# Flat lines in a plot of site populations against site potential

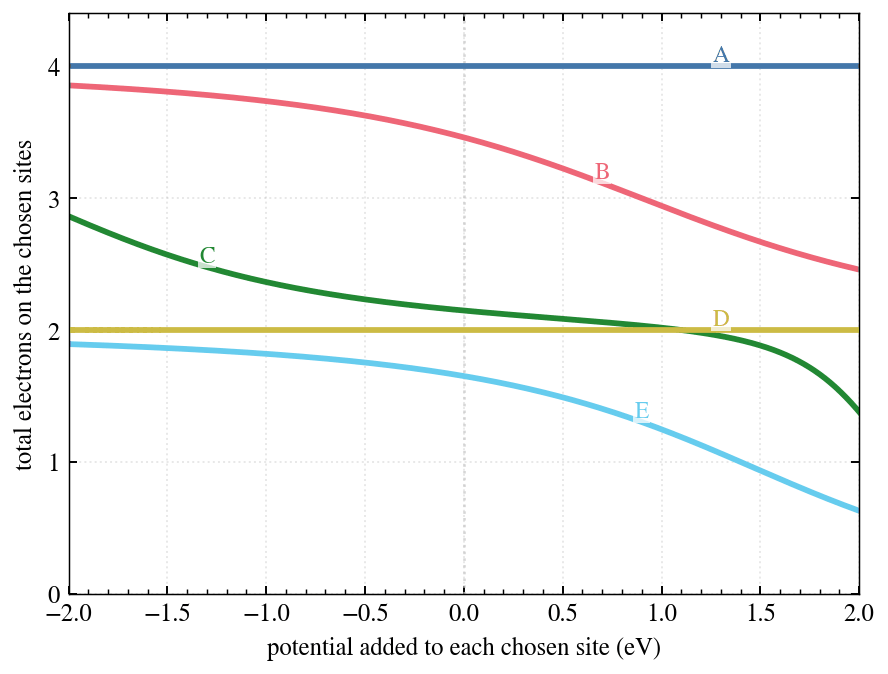

The flat lines don't mean that those sites grip their electrons too tightly to respond. They mean that no electrons cross the boundary of the chosen group. The curves make sense if you take them in order of group size.

The model is a chain of four sites with four non-interacting electrons at zero temperature. Each curve raises the potential on a group of sites by the same amount and counts the electrons left in that group.

**E: site 1 alone.** Raising its potential drives electrons to the rest of the chain. Between −0.5 and +0.5 eV the curve drops by about a quarter of an electron. That slope is the site's response.

**C: sites 1 and 2.** Measure the drop over the same window. Twice as many sites are being pushed, yet fewer electrons leave. Sites 1 and 2 now rise together, so the push no longer drives electrons from one to the other. Only transfer to sites 3 and 4 counts.

**B: sites 1, 2 and 3.** Only site 4 is left outside, so the distance from B up to 4 is the population of site 4. Raising three sites has the same effect as lowering the fourth. You can therefore read B upside down, as a single-site curve like E.

**A: all four sites.** Now there is no outside. Every orbital energy rises by the same amount, the orbitals stay as they were, and the count can't change. Yet this group includes site 1, which responded readily in E.

**D: sites 1 and 2 again, with the link between sites 2 and 3 cut.** There is an outside, but no path to it. Each half keeps its own pair of electrons. Now look at where C crosses D: both groups hold the same number of electrons, but only one line has a slope. The link makes the difference, not the count.

D's flatness also has a limit, just beyond the frame. With the link cut, the occupied orbital of the left half lies at −0.50 eV and the empty orbital of the right half at 1.81 eV. Raising the left half by

$$1.81-(-0.50)=2.31\ \text{eV}$$

brings them level. Beyond that, the lowest-energy state has both electrons on the right, so D would step from 2 to 0. In C the link lets the two orbitals mix before they meet, which smooths the step. Its beginning is the downturn at the right edge.

So populations respond to *differences* in potential between linked sites. This matters if you want to work backwards from populations to potentials. In the connected chain, one constant added to all four sites leaves no trace (A). With the link cut, each half can have its own constant, within the range where D stays flat. A matrix of these site responses therefore has no inverse, however easily electrons move between the individual sites.